**Margin comments on the equilibrium yield from the Si/Cl ratio**

The annotated line: if all chlorine stays in the gas, the fraction of feed silicon deposited at equilibrium is

η = 1 − (Si/Cl)_eq / (Si/Cl)_feed.

For the precursor SiH₍₄₋ₘ₎Clₘ with m ≥ 1 and no added HCl this is η = 1 − m (Si/Cl)_eq.

**Comment 1. On "(Si/Cl)_eq": what is counted**

Write R for (Si/Cl)_eq. It is the number of silicon atoms divided by the number of chlorine atoms in the gas that is in equilibrium with solid silicon. Every gas molecule counts, including precursor that is present at the end. In an ideal gas the amounts are proportional to the partial pressures p, so for a gas of H₂, HCl, SiCl₄, SiHCl₃, SiH₂Cl₂ and SiCl₂

R = [p(SiCl₄) + p(SiHCl₃) + p(SiH₂Cl₂) + p(SiCl₂)] / [p(HCl) + 4p(SiCl₄) + 3p(SiHCl₃) + 2p(SiH₂Cl₂) + 2p(SiCl₂)].

A ratio of atoms is unaffected by a change in the total number of gas molecules. A mole fraction is not, and the reaction SiHCl₃ + H₂ → Si + 3HCl turns two gas molecules into three.

**Comment 2. On "eq": why R does not depend on the precursor**

Take an ideal gas over pure solid silicon at fixed temperature T and total pressure P, with all hydrogen and chlorine in the gas. The Gibbs energy is a convex function of the amounts. It is strictly convex except between states whose gas amounts are proportional to each other. Two minima with the same element totals would therefore have proportional gas amounts, and their equal chlorine content makes these amounts equal. The equilibrium gas is unique.

Now add solid silicon. The equilibrium conditions stay satisfied, so the gas stays as it was. While solid is present, the gas is thus fixed by T, P and its amounts of Cl and H. Scaling both amounts scales the gas, so R depends on T, P and the atomic ratio θ = Cl/H. Precursors may share one value of R if they are compared at the same T, P and θ.

For a feed with mole fraction f of SiH₍₄₋ₘ₎Clₘ in H₂,

θ = m f / [2(1 − f) + (4 − m) f].

**Comment 3. First derivation: element flows through a reactor**

Draw a boundary around a reactor in steady state. Let A and A′ be the silicon atoms entering and leaving with the gas per unit time, and B and B′ the same for chlorine. Let D be the net number of silicon atoms deposited per unit time.

Silicon balance: A = A′ + D.
Chlorine balance, with none kept by the solid: B = B′.

The deposited fraction is

η = D/A = 1 − A′/A.

Multiply and divide the last term by the chlorine flow, using B = B′:

A′/A = (A′/B′)(B/A) = (A′/B′) / (A/B).

The exit gas is at equilibrium with solid silicon, so A′/B′ = R. The ratio A/B is (Si/Cl)_feed. Hence

η = 1 − R / (Si/Cl)_feed.

One molecule of SiH₍₄₋ₘ₎Clₘ brings one silicon and m chlorine atoms. Without added HCl, (Si/Cl)_feed = 1/m and η = 1 − mR. For SiHCl₃, η = 1 − 3R.

**Comment 4. Second derivation: extents of reaction in a closed batch**

This route follows molecules through balanced reactions. Start with N mol of precursor, cN mol of added HCl and any amount of H₂. Equilibrium does not depend on the path, so choose a convenient one in two stages.

Stage 1 decomposes all the precursor:

SiH₍₄₋ₘ₎Clₘ + (m − 2) H₂ → Si + m HCl.

For m = 1 the negative coefficient means that H₂ is released. The batch now holds N mol of new solid silicon and (m + c)N mol of HCl.

Stage 2 forms every equilibrium gas species i other than HCl and H₂, with formula SiₛH_bCl_a, from solid silicon and HCl:

s Si + a HCl → SiₛH_bCl_a + ½(a − b) H₂.

Let ξᵢ be the extent of this reaction. Stage 1 left none of species i, so its final amount is ξᵢ. This holds for the precursor too: what appears as "unreacted" in the final gas is counted as formed again.

Read off the final amounts:

net new solid silicon: n(Si) = N − Σ sᵢξᵢ,
HCl: n(HCl) = (m + c)N − Σ aᵢξᵢ.

The second row rearranges to n(HCl) + Σ aᵢξᵢ = (m + c)N. Its left side is the denominator of R, and the numerator is Σ sᵢξᵢ. So

R = Σ sᵢξᵢ / [(m + c)N], or Σ sᵢξᵢ = (m + c) N R.

Insert this in the first row and divide by N:

η = n(Si)/N = 1 − (m + c)R.

Since the feed has Si/Cl = 1/(m + c), this is the general formula. With c = 0 it becomes η = 1 − mR.

**Comment 5. A worked case: SiHCl₃ in H₂**

Take 1100 °C, P = 1 atm and a SiHCl₃ mole fraction f = 0.01. The feed has θ = 0.0151. The model gas has the six species of Comment 1. Its equilibrium constants at this temperature are assumed, with pressures relative to p° = 1 atm and silicon at activity 1:

- Si + 4HCl → SiCl₄ + 2H₂: K₁ = 400
- Si + 3HCl → SiHCl₃ + H₂: K₂ = 20
- Si + 2HCl → SiH₂Cl₂: K₃ = 1
- Si + 2HCl → SiCl₂ + H₂: K₄ = 2

Put y = p(H₂)/p° and t = p(HCl)/p(H₂). Mass action gives the other pressures, in units of p°, as K₁t⁴y², K₂t³y², K₃t²y² and K₄t²y. Their sum with y and ty is P/p°, a quadratic in y:

(K₁t⁴ + K₂t³ + K₃t²) y² + (1 + t + K₄t²) y = P/p°.

Its positive root gives y for each t, and t follows from the condition that the gas has the Cl/H ratio θ of the feed. The result is t = 0.0252 and these pressures:

- H₂: 0.973 atm
- HCl: 0.0245 atm
- SiCl₄: 1.53 × 10⁻⁴ atm
- SiHCl₃: 3.03 × 10⁻⁴ atm
- SiH₂Cl₂: 6.02 × 10⁻⁴ atm
- SiCl₂: 0.00124 atm

They give R = 0.0772 and η = 1 − 3R = 0.76840.

The second route closes the problem with the H₂ row instead of θ. Per mole of feed gas,

n(H₂) = (1 − f) − f + 2ξ(SiCl₄) + ξ(SiHCl₃) + ξ(SiCl₂).

Solving this row together with the HCl row and mass action gives η = 1 − Σξᵢ/f = 0.76840. These yields belong to the model, since they rest on its assumed constants.

**Comment 6. On "m": comparing precursors**

At equal T, P and θ, one more chlorine atom in the precursor lowers η by R. With the R of Comment 5 the model gives:

- SiH₃Cl: η = 0.923
- SiH₂Cl₂: η = 0.846
- SiHCl₃: η = 0.768
- SiCl₄: η = 0.691

Equal θ requires different mole fractions. Solving the formula of Comment 2 for f gives f = 2θ/[m + (m − 2)θ], which is 0.0306 for SiH₃Cl and 0.00748 for SiCl₄.

**Comment 7. On "no added HCl"**

Added HCl acts twice: it replaces m by m + c, and it changes θ and with it R. With c = 2 mol of HCl per mole of SiHCl₃ added to the feed of Comment 5, at the same T and P, the model's R rises from 0.0772 to 0.113, and η = 1 − (3 + c)R = 0.437.

With c = 10 the formula gives η = −1.36. A negative value means that the gas holds more silicon at equilibrium than the feed supplied. The difference comes from solid silicon already present, which is etched. The sign changes where R = (Si/Cl)_feed.

The sign change at R = (Si/Cl)_feed appears as a crossing when both ratios are plotted against c, for the model at 1100 °C and 1 atm with a SiHCl₃ mole fraction f = 0.01 before HCl is added. Added HCl raises R and lowers the feed ratio 1/(3 + c), and the two meet at c = 4.2. To the left of the crossing silicon is deposited, and to the right solid silicon is etched.

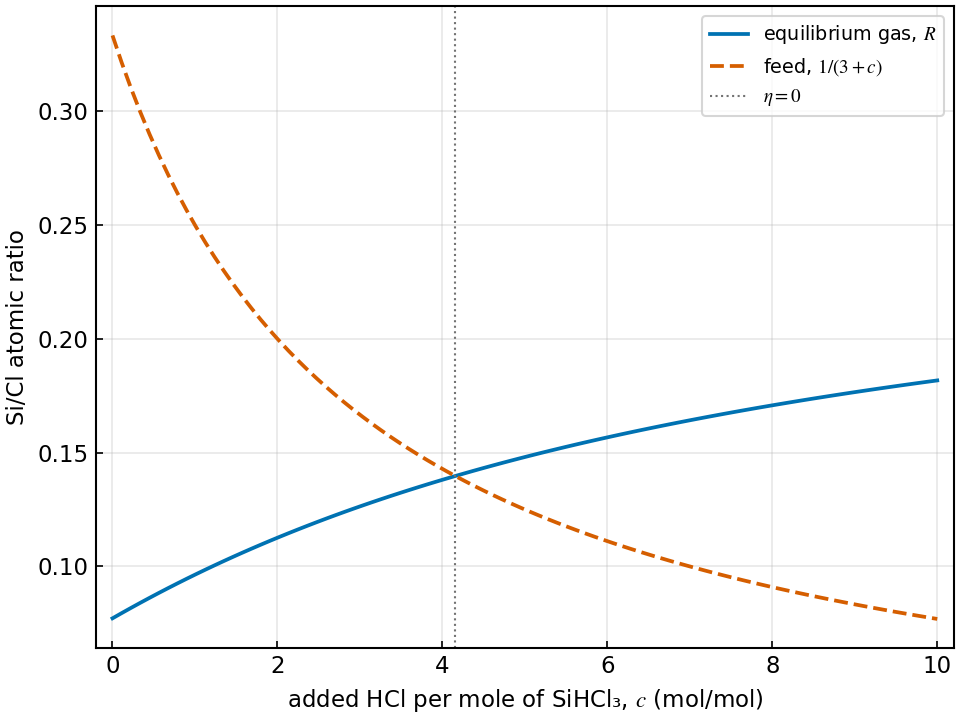

**Comment 8. On "m at least 1"**

SiH₄ without added HCl brings no chlorine, so both Si/Cl ratios have a zero denominator. With added HCl the form η = 1 − (m + c)R holds for m = 0 as well, since c > 0 supplies the chlorine.

**Comment 9. What each route assumes**

Both routes assume that silicon enters the gas from the precursor or from the solid silicon whose net gain is counted, that the final gas is in equilibrium with solid silicon, and that all chlorine ends in the gas. If η is negative, enough solid silicon must be present at the start to supply the difference.

The element-flow route also assumes a steady state, so that no silicon or chlorine accumulates in the gas inside the boundary. It needs no list of species, no reactions and no ideal gas. If a fraction δ of the chlorine did stay behind, B′ = (1 − δ)B would give η = 1 − (1 − δ)R/(Si/Cl)_feed, with R taken at the Cl/H ratio of the exit gas.

The extent route assumes a closed batch and a gas whose molecules are made of Si, H and Cl. Conservation of atoms enters through the balanced coefficients. The two stages need not be the real mechanism, because the final amounts alone enter the result.

The ideal gas is used in three places: to replace amounts by partial pressures in R, to prove in Comment 2 that R is fixed by T, P and θ, and to compute the model's numbers.